Stirred-tank age distribution of a uniformly transpiring burner

Setting and premises

A cylindrical burner has inner radius R and length L. It is closed at z = 0 and open at z = L. Carrier gas with a small admixture of NF3 enters through a perforated heated liner that forms the whole side wall.

P1. The flow is steady. Temperature and pressure are uniform inside the liner, and the reaction does not change the total volume flow. The gas volume is therefore conserved.
P2. The perforation is treated as a continuous source. The inward velocity v > 0 is the volume flow per unit inner liner area, holes and solid together, at burner temperature and pressure. It is the same at every z.
P3. Gas mixes across the section at once, and the axial velocity u(z) is the same at every radius.
P4. There is no axial diffusion or axial mixing.
P5. NF3 is lost by a first-order reaction with uniform rate constant k ≥ 0. The loss begins when the gas enters at the inner liner face.

Conventions: the age t of a gas element is the time since its entry through the liner. E(t) dt is the fraction of the exit flow with age between t and t + dt. The penetration P is the NF3 molar flow leaving at z = L divided by the NF3 molar flow fed.

Step 1. Axial velocity

Balance the gas volume in a slice from z to z + dz:

πR² u(z + dz) = πR² u(z) + 2πR v dz.

Hence du/dz = 2v/R. The closed end gives u(0) = 0, so

u(z) = 2vz/R = z/τ, with τ = R/(2v).

The time τ is the mean residence time, volume over volume flow:

πR²L / (2πRLv) = R/(2v) = τ.

Step 2. Transit time from the entry point

An element that enters at z = s, with 0 < s < L, moves according to dz/dt = z/τ. Separating the variables and integrating from s to L:

t(s) = τ ∫ dz/z = τ ln(L/s).

Gas that enters near the closed end leaves old, and gas that enters near the outlet leaves young.

Step 3. Exit-age distribution

Because v is uniform, the fraction of the feed that enters between s and s + ds is ds/L. In steady flow the exit stream contains the entry points in the same proportions.

An exit element is older than t if τ ln(L/s) > t, that is, if s < L exp(−t/τ). The fraction of the exit flow older than t is therefore

L exp(−t/τ)/L = exp(−t/τ).

The length has cancelled. E(t) is minus the derivative of this fraction:

E(t) = (1/τ) exp(−t/τ) = (2v/R) exp(−2vt/R).

Step 4. Comparison with a stirred tank

Take an ideal stirred tank of volume V and volume flow Q. Each element has the same chance Q dt/V of leaving during dt, whatever its age. The fraction still inside after time t is exp(−Qt/V), so the exit ages follow (Q/V) exp(−Qt/V). With V/Q = τ this is the E(t) of Step 3.

The agreement extends to the interior. At a section z < L the passing gas entered evenly over 0 < s < z. Step 3 with L replaced by z gives the same fraction exp(−t/τ) older than t. Since the axial velocity is flat, the gas present in the section has the composition of the gas flowing through it. Every section, and hence the whole volume, has the age distribution of the exit stream.

The mechanism is different. Here dz/dt = z/τ > 0, so each element passes a given section once and never returns. The spread of ages comes from the spread of entry points.

Step 5. Penetration

By P5 an NF3 molecule survives to age t with probability exp(−kt). NF3 is fed in constant proportion to the carrier, so its ages at exit, had it not reacted, would follow E(t). Therefore

P = ∫₀^∞ E(t) exp(−kt) dt = (1/τ) ∫₀^∞ exp[−(k + 1/τ)t] dt = 1/(1 + kτ),

P = 1/(1 + kR/(2v)).

Step 6. The same result from a species balance

Let c₀ be the NF3 concentration in the entering gas and c(z) that in the burner. A slice balance, divided by πR² dz, gives

d(zc/τ)/dz = c₀/τ − kc.

Its general solution is

c(z) = c₀/(1 + kτ) + B z^(−1−kτ).

The axial NF3 flux is uc = zc/τ. The B term contributes (B/τ) z^(−kτ) to it. As z → 0 this diverges for k > 0 and tends to B/τ for k = 0. The closed end requires zero flux, so B = 0.

The concentration is thus c₀/(1 + kτ) at every z. Since the volume flow out equals the volume flow in, P = c(L)/c₀ = 1/(1 + kτ), as in Step 5.

Step 7. What the length does

At fixed v and R, τ does not contain L, and a longer liner leaves P unchanged. The added length brings its own fresh feed.

At fixed total volume flow Q, the wall velocity is v = Q/(2πRL). Then τ = πR²L/Q, which grows in proportion to L, and P falls for k > 0.

Step 8. Where the escaping NF3 entered

From Step 2, NF3 that enters at s survives to the outlet with probability

exp[−kτ ln(L/s)] = (s/L)^(kτ).

With x = s/L, the average over the whole liner is ∫₀¹ x^(kτ) dx = 1/(1 + kτ), which again is P.

Two consequences follow.

(a) Of the NF3 that escapes, the share that entered through the last fraction g of the liner is

S(g) = (1 + kτ) ∫ x^(kτ) dx, from 1 − g to 1,
S(g) = 1 − (1 − g)^(1+kτ).

(b) Suppose the same NF3 molar flow is fed evenly through the upstream fraction f of the liner, 0 < f ≤ 1, and NF3-free carrier enters through the rest at the same v. The gas flow is unchanged, and the penetration becomes

P(f) = (1/f) ∫₀^f x^(kτ) dx = f^(kτ)/(1 + kτ).

For k > 0 and f < 1 this is smaller than P by the factor f^(kτ). The stirred-tank value belongs to NF3 fed along the whole liner. In a stirred tank the feed position would make no difference.

Step 9. Comparison with feed at the closed end

Let the same total flow enter through the end plate of the same cylinder, with an impermeable side wall and plug flow. Every element then leaves at age τ, and

P_end = exp(−kτ).

For kτ > 0 the exponential series gives exp(kτ) > 1 + kτ, hence P_end < P. At equal volume, flow and rate constant, uniform wall feed lets more NF3 through than end feed.

The penetration is plotted on a logarithmic scale against kτ for NF3 fed along the whole liner, through the upstream fraction f = 0.5 of it, and through the closed end with plug flow. All three curves start at 1, but the one for the whole liner falls far more slowly than the other two. The curve for the upstream fraction lies below that for end feed at small kτ and above it at large kτ.

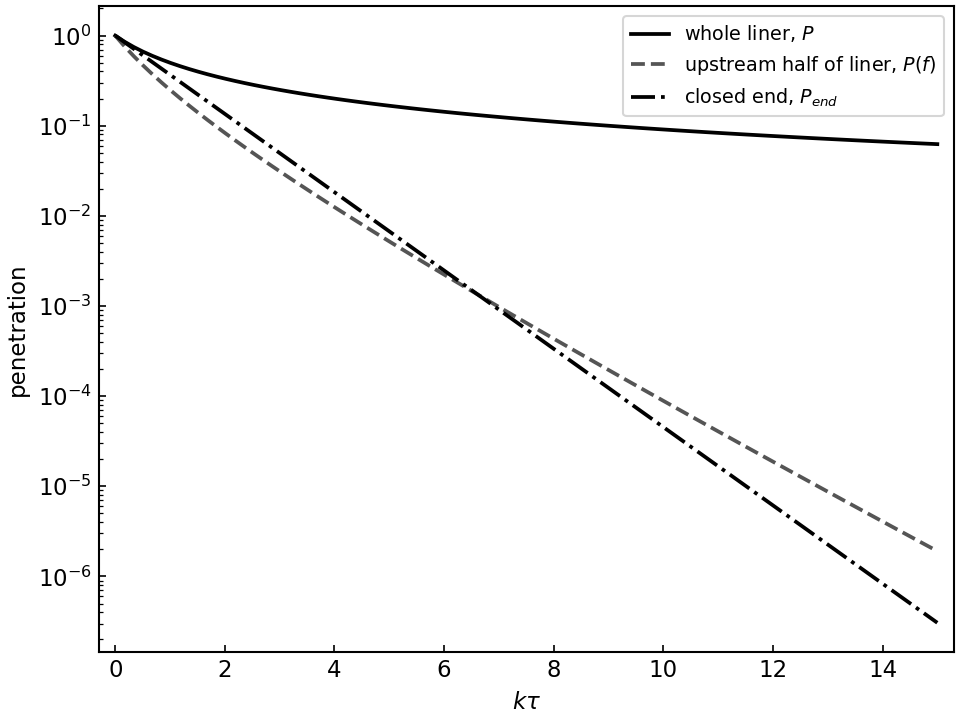

Numerical illustration: NF3 through a perforated heated liner

The model burner has R = 50 mm and L = 400 mm. The gas is at 1200 K and 100000 Pa, and the total feed is 0.05 mol/s with an NF3 mole fraction of 0.01. The rate constant is an assumed model parameter, k = 20 s⁻¹. The results below are those of the model.

With the ideal gas law and the molar gas constant R_g, the volume flow is

Q = (molar feed) R_g T/p = 0.00499 m³/s.

The wall velocity is v = Q/(2πRL) = 39.7 mm/s. It follows that

τ = R/(2v) = 0.630 s,
kτ = 12.6,
P = 1/(1 + kτ) = 7.36 %.

The NF3 mole fraction at the outlet is 7.36 × 10⁻⁴.

Variations of the same case:

– Liner twice as long, same v: P remains 7.36 %.
– Liner twice as long, same total feed: P = 1/(1 + 2kτ) = 3.82 %.
– Same total feed through the closed end: P_end = 3.39 × 10⁻⁴ %.
– NF3 confined to the upstream fraction f = 0.5, same v everywhere: P(f) = 0.00119 %.

In the original case, the last fraction g = 0.1 of the liner supplies 76.1 % of the escaping NF3. Closing that part to NF3, while still feeding carrier through it, sets f = 0.90 and lowers the penetration from 7.36 % to 1.95 %.